Zero-energy states in a CuO₂-type plane with vacancies

Problem

A model CuO₂-type plane is a Lieb lattice: each square cell has one Cu site at its corner and two O sites at the midpoints of its edges. The patch has 50 × 50 cells with periodic boundaries and an assumed lattice constant a = 0.4 nm. Each site carries one orbital. All on-site energies are equal and define E = 0. Hopping joins neighbouring Cu and O sites only, is independent of spin, and varies randomly from bond to bond. Electrons do not interact.

Vacancies remove 60 Cu and 20 O sites, together with their bonds.

(a) How many zero-energy orbital states (zero modes) are guaranteed, and on which sites do they live?
(b) What fraction of all orbital states is this, and how many electrons per cm² can these states hold?
(c) A separate fragment has one Cu site and four O sites, with assumed hoppings t₁ = 1.0 eV, t₂ = 1.1 eV, t₃ = 1.2 eV and t₄ = 1.3 eV. Find all its levels.

Solution

Step 1: Write the equations. Let α list the amplitudes on the N_O oxygen sites and β those on the N_Cu copper sites. The hoppings form a matrix T with N_O rows and N_Cu columns. Since hopping joins only O to Cu, the Schrödinger equation splits into

T β = E α
T† α = E β

Step 2: Find the symmetry. Replace β by −β. Both equations then hold with E replaced by −E. Repeating the replacement restores the original state, so levels at E and −E have equal degeneracy.

Step 3: Count the zero modes. Set E = 0 and β = 0. The first equation is satisfied, and the second becomes T† α = 0. These are N_Cu linear equations for N_O unknowns. If N_O > N_Cu, they have at least

N₀ = N_O − N_Cu

independent solutions, all with zero amplitude on Cu. No hopping value entered the count, so the bound also holds for the average over hopping disorder.

Step 4: Insert the vacancies. A patch of N cells starts with 2N O sites and N Cu sites. Removing v_O and v_Cu of them gives

N₀ = (2N − v_O) − (N − v_Cu) = N + v_Cu − v_O

Without vacancies, N₀/(3N) = 1/3. Each Cu vacancy raises the bound by one, and each O vacancy lowers it by one.

(a) Here N = 2500, so N_O = 4980 and N_Cu = 2440. At least N₀ = 2540 zero modes exist that live entirely on O sites.

(b) The patch has N_O + N_Cu = 7420 orbital states, so the guaranteed fraction is 34.2%. The area is (50 × 0.4 nm)² = 400 nm². With two spin states per orbital state, the guaranteed capacity is

2N₀/area = 1.27 × 10¹⁵ electrons per cm².

Step 4 is illustrated by the guaranteed fraction of zero modes, N₀/(N_O + N_Cu), plotted against the number of Cu vacancies for three fixed numbers of O vacancies in the patch of 50 × 50 cells. The fraction rises along each curve as Cu sites are removed, while removing O sites shifts the curve down. With enough Cu vacancies, even the patches that lack O sites exceed the vacancy-free value of 1/3.

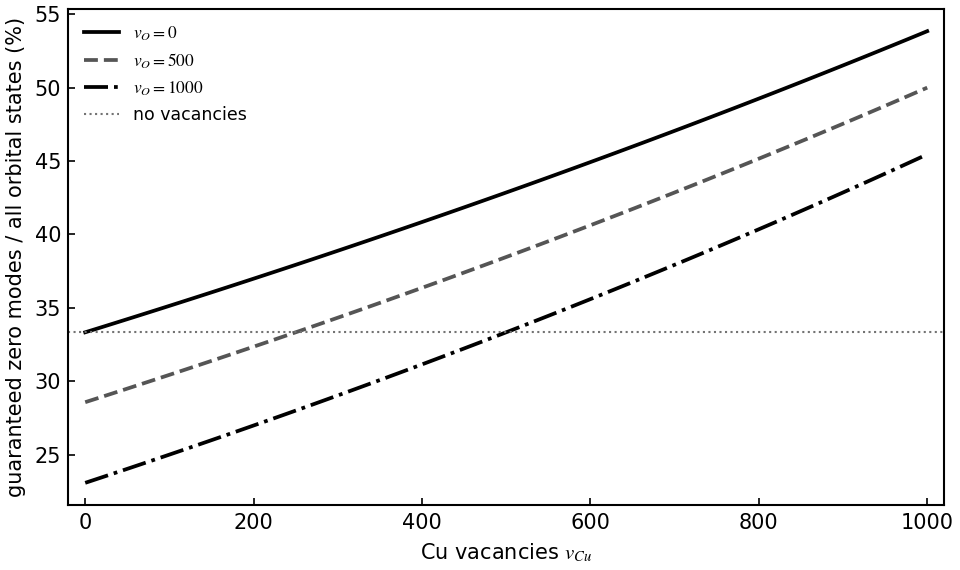

(c) For the fragment, T is a single column containing t₁ to t₄. For E ≠ 0, inserting α = Tβ/E into the second equation gives

E² = t₁² + t₂² + t₃² + t₄² = 5.34 eV²

The two nonzero levels are therefore E = +2.31 eV and E = −2.31 eV. Five sites give five levels, so the other three lie at E = 0. This equals the guaranteed number, 4 − 1 = 3.